\section*{The Wigner--Eckart theorem and its selection rules}

\textbf{Problem.} Let $T^k_q$, $q=-k,\dots,k$, be an irreducible tensor operator of integer rank $k$. Prove that
\begin{equation}\label{eq:WE}
\langle a j m|T^k_q|a' j' m'\rangle=(-1)^{j-m}
\begin{pmatrix} j&k&j'\\ -m&q&m'\end{pmatrix}
\langle a j\|T^k\|a' j'\rangle ,
\end{equation}
where the last factor, the reduced matrix element, is independent of $m$, $q$ and $m'$. Do so (a) from commutators and (b) by averaging over rotations. (c) State the selection rules and what each route assumes. (d) Find the crystal-field terms that act within the $J=15/2$ level of a model Er$^{3+}$ dopant.

\subsection*{Conventions}

Angular momenta are in units of $\hbar$. The components of $\mathbf J$ are Hermitian, and $J_\pm=J_x\pm iJ_y$. The orthonormal states $|ajm\rangle$, in which $a$ collects all further labels, have Condon--Shortley phases:
\begin{equation}\label{eq:ladder}
\begin{gathered}
J_z|ajm\rangle=m|ajm\rangle,\qquad
J_\pm|ajm\rangle=c_\pm(j,m)\,|aj,m\pm1\rangle,\\
c_\pm(j,m)=\sqrt{j(j+1)-m(m\pm1)} .
\end{gathered}
\end{equation}
A rotation $R$ through $\theta$ about the unit vector $\mathbf u$ is represented by $U=\exp(-i\theta\,\mathbf u\cdot\mathbf J)$, and $U|ajm\rangle=\sum_n|ajn\rangle D^j_{nm}(R)$. All operator products written below are taken to be defined on the states used.

A tensor operator is defined either by the commutators
\begin{equation}\label{eq:comm}
[J_z,T^k_q]=q\,T^k_q,\qquad [J_\pm,T^k_q]=c_\pm(k,q)\,T^k_{q\pm1},
\end{equation}
or by the transformation law
\begin{equation}\label{eq:rot}
U\,T^k_q\,U^\dagger=\sum_p T^k_p\,D^k_{pq}(R).
\end{equation}
The definitions are equivalent. With $X=\mathbf u\cdot\mathbf J$, Eq.~\eqref{eq:comm} reads $[X,T^k_q]=\sum_pT^k_p\langle kp|X|kq\rangle$, which follows from \eqref{eq:rot} by differentiation at $\theta=0$. Conversely, given \eqref{eq:comm}, both sides of \eqref{eq:rot} obey the linear system $dF_q/d\theta=-i\sum_pF_p\langle kp|X|kq\rangle$ with $F_q(0)=T^k_q$, so they are equal.

We use the theorem on the addition of two angular momenta: the product of multiplets $j'$ and $k$ contains each $\lambda=|j'-k|,\dots,j'+k$ once. The Clebsch--Gordan coefficients $\langle j'm'kq|\lambda\mu\rangle$ form a real orthogonal matrix, vanish unless $\mu=m'+q$, and are set to zero for $\lambda$ outside this list. The $3j$ symbol is defined by
\begin{equation}\label{eq:def3j}
\langle j'm'kq|jm\rangle=(-1)^{j'-k+m}\sqrt{2j+1}
\begin{pmatrix} j'&k&j\\ m'&q&-m\end{pmatrix}.
\end{equation}
Exchanging two columns, or reversing all signs in the lower row, multiplies it by $(-1)^{j+k+j'}$. Exchanging the outer columns in \eqref{eq:def3j} therefore turns the exponent into $2j'+j+m$. This differs from $j-m$ by $2(j'+m)$, which is even for integer $k$. Hence
\begin{equation}\label{eq:phase}
\langle j'm'kq|jm\rangle=(-1)^{j-m}\sqrt{2j+1}
\begin{pmatrix} j&k&j'\\ -m&q&m'\end{pmatrix}.
\end{equation}

\subsection*{(a) Derivation from the commutators}

\textbf{Step 1: the action of $\mathbf J$ on $T^k_q|a'j'm'\rangle$.} Write $J_iT^k_q=[J_i,T^k_q]+T^k_qJ_i$ and use \eqref{eq:ladder} and \eqref{eq:comm}:
\begin{equation}\label{eq:action}
\begin{aligned}
J_z\,T^k_q|a'j'm'\rangle&=(m'+q)\,T^k_q|a'j'm'\rangle,\\
J_\pm\,T^k_q|a'j'm'\rangle&=c_\pm(k,q)\,T^k_{q\pm1}|a'j'm'\rangle\\
&\quad+c_\pm(j',m')\,T^k_q|a'j',m'\pm1\rangle .
\end{aligned}
\end{equation}
Introduce an auxiliary product space with basis $|j'm'\rangle\otimes|kq\rangle$ and total angular momentum $\mathbf K$, the sum of the angular momenta of its two factors. Define a linear map $A$ from this space into the physical one by
\begin{equation}
A\bigl(|j'm'\rangle\otimes|kq\rangle\bigr)=T^k_q|a'j'm'\rangle .
\end{equation}
The coefficients in \eqref{eq:action} are those with which $K_z$ and $K_\pm$ act on the product basis. Thus $J_zA=AK_z$ and $J_\pm A=AK_\pm$.

\textbf{Step 2: coupled vectors.} Apply $A$ to the coupled states $|\lambda\mu\rangle$ of the auxiliary space:
\begin{equation}\label{eq:Phi}
|\Phi_{\lambda\mu}\rangle=A|\lambda\mu\rangle
=\sum_{m',q}\langle j'm'kq|\lambda\mu\rangle\,T^k_q|a'j'm'\rangle .
\end{equation}
These vectors need not be normalised and may be zero. By Step 1 they inherit the ladder relations of $|\lambda\mu\rangle$:
\begin{equation}\label{eq:Philadder}
J_z|\Phi_{\lambda\mu}\rangle=\mu|\Phi_{\lambda\mu}\rangle,\qquad
J_\pm|\Phi_{\lambda\mu}\rangle=c_\pm(\lambda,\mu)|\Phi_{\lambda,\mu\pm1}\rangle .
\end{equation}
Since $\mathbf J^2=J_-J_++J_z(J_z+1)$, it follows that $\mathbf J^2|\Phi_{\lambda\mu}\rangle=\lambda(\lambda+1)|\Phi_{\lambda\mu}\rangle$.

\textbf{Step 3: orthogonality.} Eigenvectors of the Hermitian operators $\mathbf J^2$ and $J_z$ with different eigenvalues are orthogonal, so
\begin{equation}\label{eq:overlap}
\langle ajm|\Phi_{\lambda\mu}\rangle=\delta_{j\lambda}\,\delta_{m\mu}\,t_m ,
\end{equation}
where $t_m=\langle ajm|\Phi_{jm}\rangle$. If $j$ is absent from the list of $\lambda$, every overlap vanishes and we put $t_m=0$.

\textbf{Step 4: independence of $m$.} Evaluate $\langle aj,m+1|J_+|\Phi_{jm}\rangle$ in two ways. Acting to the right with \eqref{eq:Philadder} gives the left side below, and acting to the left with $J_+^\dagger=J_-$ gives the right side:
\begin{equation}
c_+(j,m)\,t_{m+1}=c_-(j,m+1)\,t_m .
\end{equation}
Both coefficients equal $\sqrt{(j-m)(j+m+1)}$, which is nonzero for $-j\le m<j$. All the $t_m$ therefore have one common value $t$.

\textbf{Step 5: inversion.} The orthogonality of the Clebsch--Gordan matrix inverts \eqref{eq:Phi}:
\begin{equation}
T^k_q|a'j'm'\rangle=\sum_{\lambda,\mu}\langle j'm'kq|\lambda\mu\rangle\,|\Phi_{\lambda\mu}\rangle .
\end{equation}
Projecting on $\langle ajm|$ and using \eqref{eq:overlap} leaves
\begin{equation}\label{eq:resultA}
\langle ajm|T^k_q|a'j'm'\rangle=\langle j'm'kq|jm\rangle\,t .
\end{equation}
With \eqref{eq:phase} this is \eqref{eq:WE}, and $\langle aj\|T^k\|a'j'\rangle=\sqrt{2j+1}\;t$.

\subsection*{(b) Derivation by averaging over rotations}

\textbf{Step 1: rotate states and operator together.} Abbreviate $G_{mqm'}=\langle ajm|T^k_q|a'j'm'\rangle$. Unitarity gives $T^k_q=U^\dagger(UT^k_qU^\dagger)U$. Insert \eqref{eq:rot} for the bracket, and let the outer factors act on the states:
\begin{equation}\label{eq:invariance}
G_{mqm'}=\sum_{n,p,n'}D^j_{nm}(R)^*\,D^k_{pq}(R)\,D^{j'}_{n'm'}(R)\;G_{npn'} .
\end{equation}
This holds for every $R$, and the left side does not depend on $R$.

\textbf{Step 2: the average.} To include half-integer $j$, average over the group SU(2). With Euler angles defined by $U=e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}$, its normalised invariant measure is
\begin{equation}
\int dR=\frac{1}{16\pi^2}\int_0^{2\pi}d\alpha\int_0^\pi\sin\beta\,d\beta\int_0^{4\pi}d\gamma .
\end{equation}
The $D^j$ are inequivalent irreducible unitary representations of this compact group, so Schur's orthogonality theorem applies:
\begin{equation}\label{eq:schur}
\int dR\;D^j_{nm}(R)^*\,D^\lambda_{\nu\mu}(R)=\frac{\delta_{j\lambda}\,\delta_{n\nu}\,\delta_{m\mu}}{2j+1}.
\end{equation}

\textbf{Step 3: the integral of three rotation matrices.} The product $D^{j'}_{n'm'}D^k_{pq}$ is a matrix element of the rotation in the product of multiplets $j'$ and $k$. In the coupled basis that rotation is block diagonal, with blocks $D^\lambda$. Changing basis on both sides gives
\begin{equation}
D^{j'}_{n'm'}\,D^k_{pq}=\sum_{\lambda,\nu,\mu}\langle j'n'kp|\lambda\nu\rangle\,D^\lambda_{\nu\mu}\,\langle j'm'kq|\lambda\mu\rangle .
\end{equation}
Multiply by $D^{j\,*}_{nm}$ and integrate with \eqref{eq:schur}:
\begin{equation}\label{eq:triple}
\int dR\;D^{j\,*}_{nm}\,D^k_{pq}\,D^{j'}_{n'm'}
=\frac{\langle j'n'kp|jn\rangle\,\langle j'm'kq|jm\rangle}{2j+1}.
\end{equation}
The indices $n,p,n'$ and the indices $m,q,m'$ now stand in separate factors.

\textbf{Step 4: factorisation.} Averaging \eqref{eq:invariance} leaves its left side unchanged, and the finite sum may be integrated term by term:
\begin{equation}\label{eq:resultB}
G_{mqm'}=\langle j'm'kq|jm\rangle\;\frac{1}{2j+1}\sum_{n,p,n'}\langle j'n'kp|jn\rangle\,G_{npn'} .
\end{equation}
Convert both coefficients with \eqref{eq:phase}. The two factors $\sqrt{2j+1}$ cancel the denominator, and \eqref{eq:WE} results, with
\begin{equation}\label{eq:reduced}
\langle aj\|T^k\|a'j'\rangle=\sum_{n,p,n'}(-1)^{j-n}
\begin{pmatrix} j&k&j'\\ -n&p&n'\end{pmatrix}
\langle ajn|T^k_p|a'j'n'\rangle .
\end{equation}
Every projection is summed over, so this quantity is independent of $m$, $q$ and $m'$.

The two routes give the same constant. Insert \eqref{eq:resultA} into the sum in \eqref{eq:resultB}. For each of the $2j+1$ values of $n$ the squared coefficients add to one, so the factor multiplying $\langle j'm'kq|jm\rangle$ equals $t$.

\subsection*{(c) Selection rules and assumptions}

\textbf{Selection rules.} The coefficient in \eqref{eq:resultA} and \eqref{eq:resultB} vanishes unless $m=m'+q$ and $j$ is one of $|j'-k|,\dots,j'+k$. The second condition means that $j-j'$ is an integer and that each of $j,k,j'$ is at most the sum of the other two. A nonzero matrix element thus requires
\begin{equation}\label{eq:rules}
m=m'+q,\qquad |j-j'|\le k\le j+j' .
\end{equation}
These conditions are necessary but not sufficient. For $j=j'=3$, $k=2$, $q=0$ and $m=m'=2$ they are met, yet the $3j$ symbol is zero.

\textbf{Route (a)} assumes the commutators \eqref{eq:comm}, the ladder relations \eqref{eq:ladder} and the Hermiticity of $\mathbf J$. Hermiticity enters in Steps 3 and 4. The common phase convention of all multiplets makes the two coefficients in Step 4 equal. The argument is algebraic and uses neither finite rotations nor integration.

\textbf{Route (b)} assumes a unitary representation of SU(2) on the states and the finite law \eqref{eq:rot}, with the same matrices $D^j$ for every label $a$. It uses the compactness of the group, which allows the invariant measure to be normalised, and the irreducibility of the $D^j$, which gives \eqref{eq:schur}. It needs no recursion in $m$, and it delivers the reduced element as the projection \eqref{eq:reduced}.

\textbf{Both routes} assume that each $\lambda$ occurs once in the product of $j'$ and $k$. This is why a single constant appears: route (a) has one family $\Phi_{j\mu}$, and route (b) has one surviving block in \eqref{eq:triple}. Both use integer $k$ in the phase relation \eqref{eq:phase}. Neither refers to a Hamiltonian, so the theorem applies to a perturbation that breaks rotational symmetry, provided its matrix is taken between the states \eqref{eq:ladder}.

\subsection*{(d) Crystal field in a $J=15/2$ level}

\textbf{Model.} Take an Er$^{3+}$ dopant in a semiconductor, with the following assumed properties. The configuration is $4f^{11}$, with one radial function for all $4f$ orbitals. The level has $L=6$, $S=3/2$ and $J=15/2$. The site symmetry is $S_4$, generated by a rotation through $\pi/2$ about $z$ followed by the reflection $z\to-z$. The crystal field is a real, spin-independent one-electron potential, treated to first order within the level:
\begin{equation}
H=\sum_{k,q}B^k_q\,C^k_q,\qquad
C^k_q=\sqrt{\frac{4\pi}{2k+1}}\sum_{e=1}^{11}Y_{kq}(\theta_e,\phi_e).
\end{equation}
The coefficients $B^k_q$ contain the radial integrals, and Hermiticity requires $B^k_{-q}=(-1)^qB^{k\,*}_q$. Each $C^k_q$ satisfies \eqref{eq:comm} with $\mathbf L$ and commutes with $\mathbf S$, so it is a rank-$k$ tensor under $\mathbf J=\mathbf L+\mathbf S$.

\textbf{Allowed ranks.} For $j=j'=15/2$, rule \eqref{eq:rules} gives $k\le15$. Within the configuration, however, the elements of $C^k_q$ are linear combinations of one-electron elements between orbitals with $l=3$, for which the same rule gives $k\le6$. The product $Y_{3m}^*Y_{3m'}$ is even under inversion, while $Y_{kq}$ has parity $(-1)^k$, so odd ranks drop out. The term $k=0$ shifts all states equally and is omitted. The ranks $k=2,4,6$ remain.

\textbf{Allowed components.} The substitution $\theta\to\pi-\theta$, $\phi\to\phi+\pi/2$ multiplies $Y_{kq}$ by $(-1)^{k+q}\,i^q$. For even $k$, invariance requires $q$ to be a multiple of 4. Therefore
\begin{equation}\label{eq:H}
H=B^2_0C^2_0+\sum_{k=4,6}\left(B^k_0C^k_0+B^k_4C^k_4+B^{k\,*}_4C^k_{-4}\right).
\end{equation}

\textbf{Reduced elements.} By \eqref{eq:WE}, one matrix element with a nonzero $3j$ symbol fixes all others of the same rank. Consider the determinant with all seven spin-up orbitals filled and with spin-down electrons in $m_l=3,2,1,0$. It has $M_L=6$ and $M_S=3/2$ and is annihilated by $L_+$ and $S_+$, so it is the state $|J,M=J\rangle$.

Let $g_k(m_l)$ be the mean of the Legendre polynomial $P_k(\cos\theta)$ in the orbital $m_l$. The sum $\sum_{m_l}|Y_{3m_l}|^2$ is isotropic, so for $k>0$ the seven values $g_k(m_l)$ add to zero, and the spin-up electrons contribute nothing. Since $g_k(-m_l)=g_k(m_l)$, the three values with $m_l>0$ add to $-g_k(0)/2$. The spin-down electrons thus give $g_k(0)/2$:
\begin{equation}
s_k\equiv\langle JJ|C^k_0|JJ\rangle=\frac74\int_{-1}^{1}P_3(x)^2P_k(x)\,dx .
\end{equation}
Equation \eqref{eq:WE} then yields
\begin{equation}
\langle J\|C^k\|J\rangle=\frac{s_k}{w_k},\qquad
w_k=\begin{pmatrix} J&k&J\\ -J&0&J\end{pmatrix}.
\end{equation}
The last column of the table follows from \eqref{eq:WE} with $M=15/2$, $q=4$ and $M'=7/2$.

\begin{center}
\begin{tabular}{ccccc}
$k$ & $s_k$ & $w_k$ & $\langle J\|C^k\|J\rangle$ & $\langle J,\frac{15}{2}|C^k_4|J,\frac72\rangle$\\
\hline
2 & 0.1333 & 0.2071 & 0.6438 & no such component\\
4 & 0.09091 & 0.1327 & 0.6851 & 0.02059\\
6 & 0.1166 & 0.06475 & 1.800 & 0.1771
\end{tabular}
\end{center}

All three reduced elements are nonzero, so ranks 2, 4 and 6 each act within the level.

Each rank shifts the states in its own pattern: the diagonal elements $\langle JM|C^k_0|JM\rangle$ for $J=15/2$, which are even in $M$ and are plotted for $M>0$, change sign once for $k=2$, twice for $k=4$ and three times for $k=6$. The points mark the states, at half-integer $M$, and the curves are the polynomials of degree $k$ through them. By \eqref{eq:WE} the $3j$ symbol and its phase fix each shape, and the single value $s_k$ at $M=J$ fixes the scale.

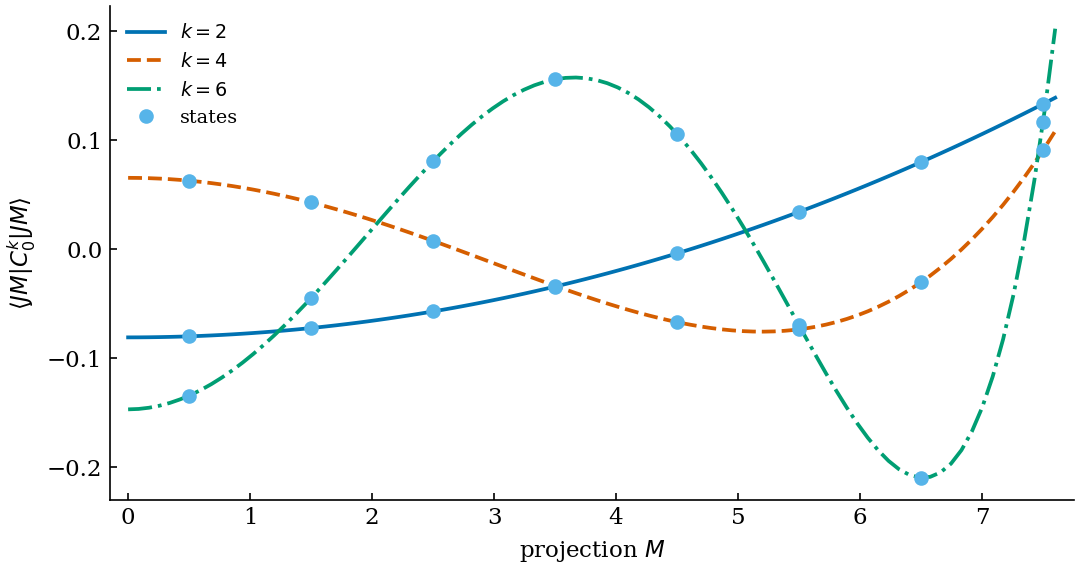

\textbf{Structure of the matrix.} By \eqref{eq:rules}, the operator \eqref{eq:H} connects states with $M-M'=0,\pm4$. Its $16\times16$ matrix splits into four $4\times4$ blocks, with
\begin{equation}
M\in\left\{\tfrac{15}{2},\tfrac72,-\tfrac12,-\tfrac92\right\},\qquad
M\in\left\{\tfrac{13}{2},\tfrac52,-\tfrac32,-\tfrac{11}{2}\right\},
\end{equation}
and the two sets obtained by reversing all signs. Reversing the lower row of the $3j$ symbol in \eqref{eq:WE} gives, for even $k$,
\begin{equation}
\langle J,-M|C^k_{-q}|J,-M'\rangle=\langle JM|C^k_q|JM'\rangle .
\end{equation}
These elements are real, so $H_{-M,-M'}=H_{MM'}^*$. Blocks related by sign reversal are thus complex-conjugate Hermitian matrices and have the same eigenvalues. For any values of the coefficients in \eqref{eq:H}, the sixteen states of the model level form eight degenerate pairs.